Dear colleague,

A configuration-interaction (CI) vector that overlaps its reference determinant can be rewritten as an exponential acting on that determinant. The rewriting, called cluster analysis, splits each CI coefficient into products of lower excitations and a remainder of its own. I derive the conversion for you in both directions, write out the signs for a quadruple excitation, and apply the result to two separated hydrogen molecules.

## 1. Premises and conventions

I take $N$ electrons in a finite orthonormal set of spin orbitals. The reference determinant $|\Phi_0\rangle$ occupies $N$ of them, labelled $i,j,k,l$; the remaining, virtual ones are labelled $a,b,c,d$. The creation and annihilation operators obey $\{\hat a_p,\hat a_q^\dagger\}=\delta_{pq}$ and $\{\hat a_p,\hat a_q\}=\{\hat a_p^\dagger,\hat a_q^\dagger\}=0$. From them I build the excitation strings

$$X_i^a=\hat a_a^\dagger \hat a_i,\qquad X_{ij\cdots}^{ab\cdots}=X_i^aX_j^b\cdots. \tag{1}$$

The number of factors is the *rank* of the string. The excited determinants are defined as $X_{ij\cdots}^{ab\cdots}|\Phi_0\rangle$, which fixes their phases and therefore the signs of all coefficients below.

My premise about the state is that its coefficient $b_0$ on $|\Phi_0\rangle$ is not zero. Dividing the CI vector by $b_0$ puts it in intermediate normalisation, $\langle\Phi_0|\Psi\rangle=1$:

$$|\Psi\rangle=(1+C)|\Phi_0\rangle,\qquad C=\sum_{n=1}^{N}C_n,\qquad C_n=\sum_{\substack{i<j<\cdots\\ a<b<\cdots}}c_{ij\cdots}^{ab\cdots}\,X_{ij\cdots}^{ab\cdots}, \tag{2}$$

where $C_n$ contains the strings of rank $n$. I call any linear combination of strings of rank one or higher an *excitation operator*. We seek an excitation operator $T=\sum_n T_n$, built like $C$ but with cluster amplitudes $t_{ij\cdots}^{ab\cdots}$ in place of the coefficients, such that

$$|\Psi\rangle=e^{T}|\Phi_0\rangle. \tag{3}$$

No Hamiltonian enters this problem, so you may apply its solution to a full or a truncated CI vector.

## 2. Four properties of the strings

**They commute.** Occupied and virtual labels are distinct, so the four fermion operators in $X_i^aX_j^b$ anticommute with one another. Moving one pair past the other takes four interchanges, whence $X_i^aX_j^b=X_j^bX_i^a$. Excitation operators can therefore be multiplied like ordinary polynomials.

**They are antisymmetric.** Interchanging the two creators, or the two annihilators, gives

$$X_i^aX_j^b=\hat a_a^\dagger\hat a_b^\dagger\hat a_j\hat a_i=-X_i^bX_j^a=-X_j^aX_i^b. \tag{4}$$

Since any two factors of a string can be brought next to each other, a string changes sign under the exchange of any two upper or any two lower indices. It vanishes if an index is repeated.

**Their powers terminate.** Ranks add under multiplication, and a string of rank greater than $N$ must repeat an occupied index. Every excitation operator $Z$ thus satisfies $Z^{N+1}=0$.

**They are fixed by their action on the reference.** Different strings with ordered indices turn $|\Phi_0\rangle$ into different, orthonormal determinants. Two excitation operators that give the same vector when applied to $|\Phi_0\rangle$ therefore have the same coefficients and are equal.

## 3. From amplitudes to coefficients and back

By the fourth property, Eqs. (2) and (3) are equivalent to the operator equation

$$1+C=e^{T}=1+T+\frac{T^2}{2}+\frac{T^3}{6}+\frac{T^4}{24}+\cdots, \tag{5}$$

whose series ends by the third. Using commutativity and keeping terms through rank four, I find

$$\begin{aligned}
T^2&=T_1^2+2T_1T_2+T_2^2+2T_1T_3+\cdots,\\
T^3&=T_1^3+3T_1^2T_2+\cdots,\\
T^4&=T_1^4+\cdots.
\end{aligned} \tag{6}$$

The fifth and higher powers begin at rank five or above. Strings of different rank are linearly independent, so Eq. (5) holds rank by rank:

$$\begin{aligned}
C_1&=T_1,\\
C_2&=T_2+\tfrac12T_1^2,\\
C_3&=T_3+T_1T_2+\tfrac16T_1^3,\\
C_4&=T_4+\tfrac12T_2^2+T_1T_3+\tfrac12T_1^2T_2+\tfrac1{24}T_1^4.
\end{aligned} \tag{7}$$

I call $T_n$ the *connected* part of $C_n$ and the products its *disconnected* part. For general rank, commutativity gives $e^T=\prod_s e^{T_s}$, and expanding each factor yields

$$C_n=\sum_{\{m_s\}}\ \prod_s\frac{T_s^{m_s}}{m_s!},\qquad \sum_s s\,m_s=n, \tag{8}$$

where the non-negative integer $m_s$ counts the factors of rank $s$.

For the inverse I use the power-series identities $\exp[\ln(1+z)]=1+z$ and $\ln(\exp z)=z$. When an excitation operator replaces $z$, all powers beyond the $N$th vanish, and both become identities between finite polynomials. The first shows that

$$T=\ln(1+C)=\sum_{r=1}^{N}\frac{(-1)^{r-1}}{r}\,C^r \tag{9}$$

solves Eq. (5). The second shows that any excitation operator solving Eq. (5) equals this one. The amplitudes thus exist and are unique whatever the size of the CI coefficients, provided $b_0\neq0$.

The powers of $C$ have the form of Eq. (6) with $C_n$ in place of $T_n$. Inserting them in $C-C^2/2+C^3/3-C^4/4$ and sorting by rank gives

$$\begin{aligned}
T_1&=C_1,\\
T_2&=C_2-\tfrac12C_1^2,\\
T_3&=C_3-C_1C_2+\tfrac13C_1^3,\\
T_4&=C_4-\tfrac12C_2^2-C_1C_3+C_1^2C_2-\tfrac14C_1^4.
\end{aligned} \tag{10}$$

To obtain the amplitudes of rank $n$, you therefore need the CI coefficients up to that rank and none beyond it.

## 4. Individual coefficients and their signs

To use these relations on a list of coefficients, you must extract the multiple of one ordered string from each operator product. Take $X_{ij}^{ab}$ in $T_1^2/2$. It arises from $X_i^aX_j^b$ and from $X_i^bX_j^a$, each occurring in two orders, which cancels the factor $1/2$. Equation (4) supplies the relative sign:

$$c_{ij}^{ab}=t_{ij}^{ab}+t_i^at_j^b-t_i^bt_j^a. \tag{11}$$

The same reasoning applies to a general term of Eq. (8). Fix $n$ ordered occupied and $n$ ordered virtual labels, and distribute them among the factors so that a factor of rank $s$ receives $s$ of each kind, kept in order within that factor. By antisymmetry, the sign of the resulting product is the parity of the permutation that restores the lower indices to order, times the corresponding parity for the upper indices.

Each kind of label can be distributed in $n!/\prod_s(s!)^{m_s}$ ways. Exchanging two whole factors of equal rank changes neither the product of amplitudes nor its sign, because the strings commute. Each distinct product therefore occurs $\prod_s m_s!$ times, which cancels the denominator in Eq. (8). It enters the coefficient with weight $+1$ or $-1$, and the number of distinct products is

$$\mathcal N=\frac{(n!)^2}{\prod_s (s!)^{2m_s}\,m_s!}. \tag{12}$$

For ranks three and four this gives:

| Coefficient | Operator term | Signed products |
|---|---|---|
| triple | $T_1T_2$ | 9 |
| triple | $T_1^3/6$ | 6 |
| quadruple | $T_2^2/2$ | 18 |
| quadruple | $T_1T_3$ | 16 |
| quadruple | $T_1^2T_2/2$ | 72 |
| quadruple | $T_1^4/24$ | 24 |

For $T_2^2/2$, the first factor can take six occupied pairs and six virtual pairs, and the second takes what remains. I remove the double counting by placing $i$ in the first factor. That leaves three occupied splittings, $(ij|kl)$, $(ik|jl)$ and $(il|jk)$, with parities $+,-,+$. The six virtual splittings $(ab|cd)$, $(ac|bd)$, $(ad|bc)$, $(bc|ad)$, $(bd|ac)$ and $(cd|ab)$ have parities $+,-,+,+,-,+$. Multiplying the parities gives the 18 products that $T_2^2/2$ contributes to $c_{ijkl}^{abcd}$:

$$\begin{aligned}
Q[t]={}&t_{ij}^{ab}t_{kl}^{cd}-t_{ij}^{ac}t_{kl}^{bd}+t_{ij}^{ad}t_{kl}^{bc}+t_{ij}^{bc}t_{kl}^{ad}-t_{ij}^{bd}t_{kl}^{ac}+t_{ij}^{cd}t_{kl}^{ab}\\
&-t_{ik}^{ab}t_{jl}^{cd}+t_{ik}^{ac}t_{jl}^{bd}-t_{ik}^{ad}t_{jl}^{bc}-t_{ik}^{bc}t_{jl}^{ad}+t_{ik}^{bd}t_{jl}^{ac}-t_{ik}^{cd}t_{jl}^{ab}\\
&+t_{il}^{ab}t_{jk}^{cd}-t_{il}^{ac}t_{jk}^{bd}+t_{il}^{ad}t_{jk}^{bc}+t_{il}^{bc}t_{jk}^{ad}-t_{il}^{bd}t_{jk}^{ac}+t_{il}^{cd}t_{jk}^{ab}.
\end{aligned} \tag{13}$$

If the singles vanish, Eq. (10) reduces to $T_2=C_2$, $T_3=C_3$ and $T_4=C_4-C_2^2/2$. You then obtain the connected quadruple amplitude from

$$t_{ijkl}^{abcd}=c_{ijkl}^{abcd}-Q[c], \tag{14}$$

where $Q[c]$ is Eq. (13) evaluated with the doubles coefficients.

## 5. Separated fragments

Now let the spin orbitals fall into two sets, belonging to fragments $A$ and $B$. By *separated* I mean that $H=H_A+H_B$, where each term is built from the operators of its own fragment and conserves that fragment's electron number. Let $C_A$ and $C_B$ be excitation operators within the respective fragments, such that $(1+C_A)|\Phi_0\rangle$ is an eigenvector of $H_A$ with eigenvalue $E_A$, and likewise for $B$.

Operators containing even numbers of fermion operators commute when they act on disjoint sets of orbitals. Hence $H_A$ commutes with $C_B$, and $H_B$ with $C_A$, so that

$$|\Psi\rangle=(1+C_A)(1+C_B)|\Phi_0\rangle \tag{15}$$

is an eigenvector of $H$ with energy $E_A+E_B$. Write $1+C_A=e^{T_A}$ and $1+C_B=e^{T_B}$. The exponents commute, and the uniqueness of the logarithm gives

$$C=C_A+C_B+C_AC_B,\qquad T=T_A+T_B. \tag{16}$$

In this state every cluster amplitude with indices on both fragments is zero, while the CI coefficients with such indices are the products contained in $C_AC_B$.

## 6. Two separated hydrogen molecules

I model each H₂ molecule with two spatial orbitals, a bonding $g$ and an antibonding $u$, which are even and odd under inversion through the molecular centre. The reference has $g^2$ on both molecules. Determinants with one electron in $g$ and one in $u$ are odd, so the molecular Hamiltonian does not couple them to the even determinants $g^2$ and $u^2$. In the basis of these two, with the energy of $g^2$ as zero, I write

$$h=\begin{pmatrix}0&\kappa\\\kappa&\Delta\end{pmatrix},\qquad \kappa>0,\quad\Delta>0. \tag{17}$$

Let $i,j$ and $a,b$ be the $g$ and $u$ spin orbitals of molecule $A$, and $k,l$ and $c,d$ those of $B$. The determinants obtained from $|\Phi_0\rangle$ by $1$, $X_{ij}^{ab}$, $X_{kl}^{cd}$ and $X_{ijkl}^{abcd}$ span a space that $H$ maps into itself, and in that order

$$H=\begin{pmatrix}0&\kappa&\kappa&0\\\kappa&\Delta&0&\kappa\\\kappa&0&\Delta&\kappa\\0&\kappa&\kappa&2\Delta\end{pmatrix}. \tag{18}$$

For an eigenvector $(1,c_2,c_2,c_4)$, symmetric in the two molecules, the eigenvalue equations are

$$E=2\kappa c_2,\qquad \kappa+\Delta c_2+\kappa c_4=Ec_2,\qquad 2\kappa c_2+2\Delta c_4=Ec_4, \tag{19}$$

with $E$ measured from the reference energy. The singles vanish, and the two nonzero doubles are $c_{ij}^{ab}=c_{kl}^{cd}=c_2$. The first product in Eq. (13) is then $c_2^2$ and the other 17 are zero, so Eq. (14) gives the connected quadruple amplitude $t_4=c_4-c_2^2$. Substituting this and $E=2\kappa c_2$ in the middle equation of (19) gives

$$\kappa c_2^2-\Delta c_2-\kappa=\kappa t_4. \tag{20}$$

**Full CI.** The eigenvalues of Eq. (18) are sums of two eigenvalues of $h$, so the lowest belongs to the product of the two lower molecular states. Equation (16) requires $t_4=0$ for that product, and the negative root of Eq. (20) gives

$$c_2=\frac{\Delta-\sqrt{\Delta^2+(2\kappa)^2}}{2\kappa},\qquad c_4=c_2^2,\qquad E=\Delta-\sqrt{\Delta^2+(2\kappa)^2}. \tag{21}$$

The last equation of (19) becomes $2c_2(\kappa c_2^2-\Delta c_2-\kappa)=0$ and is satisfied too. Thus $T=T_2$ reproduces the full CI vector, including its quadruple excitation.

**CI truncated at doubles.** Deleting the last row and column of Eq. (18) removes the last equation of (19) and sets $c_4=0$. With primes marking the truncated solution, its cluster analysis gives $t_4'=-c_2'^{\,2}$. Equation (20) becomes $2\kappa c_2'^{\,2}-\Delta c_2'-\kappa=0$, whence

$$c_2'=\frac{E'}{2\kappa},\qquad E'=\frac{\Delta-\sqrt{\Delta^2+2(2\kappa)^2}}{2}. \tag{22}$$

The truncation has introduced a connected amplitude between molecules that do not interact. It also raises the energy: the square root is strictly concave, so $\sqrt{\Delta^2+(2\kappa)^2}$ exceeds the mean of $\Delta$ and $\sqrt{\Delta^2+2(2\kappa)^2}$, which means $E'>E$.

**Numbers.** I assume the round model parameters $\Delta$ = 40 eV and $\kappa$ = 5 eV, so the following values belong to this model. Diagonalising Eq. (18) gives a lowest eigenvector of unit length with 0.98507 on the reference, −0.12127 on each double and 0.014929 on the quadruple. Dividing by the first of these numbers gives the full CI coefficients in the table, in agreement with Eq. (21); the second row follows from Eq. (22).

| Treatment | Double coefficient | Quadruple coefficient | Connected quadruple | Energy (eV) |
|---|---|---|---|---|
| Full CI | −0.1231 | 0.01515 | 0 | −1.2311 |
| CI truncated at doubles | −0.1213 | 0 | −0.01472 | −1.2132 |

Squaring the double coefficient in the first row, you recover its quadruple coefficient, 0.01515, and its energy is twice the single-molecule value of −0.6155 eV. In the second row the missing quadruple appears as a connected amplitude of −0.01472, and the energy lies 17.9 meV above that of the two molecules treated one at a time.

The plot below follows the quadruple excitation as the coupling $\kappa$ varies, with $\Delta$ held at 40 eV. In full CI the coefficient $c_4=c_2^2$ grows with $\kappa$, while the connected amplitude $t_4$ remains zero. The truncated vector has no quadruple coefficient, and its connected amplitude $t_4'=-c_2'^{\,2}$ nearly mirrors the missing $c_4$ at weak coupling but grows more slowly in magnitude as the coupling becomes stronger.

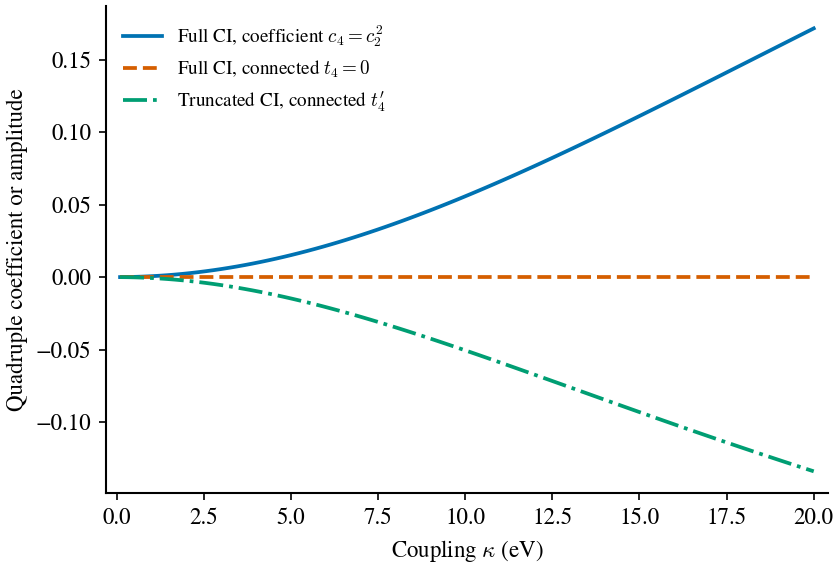

With best regards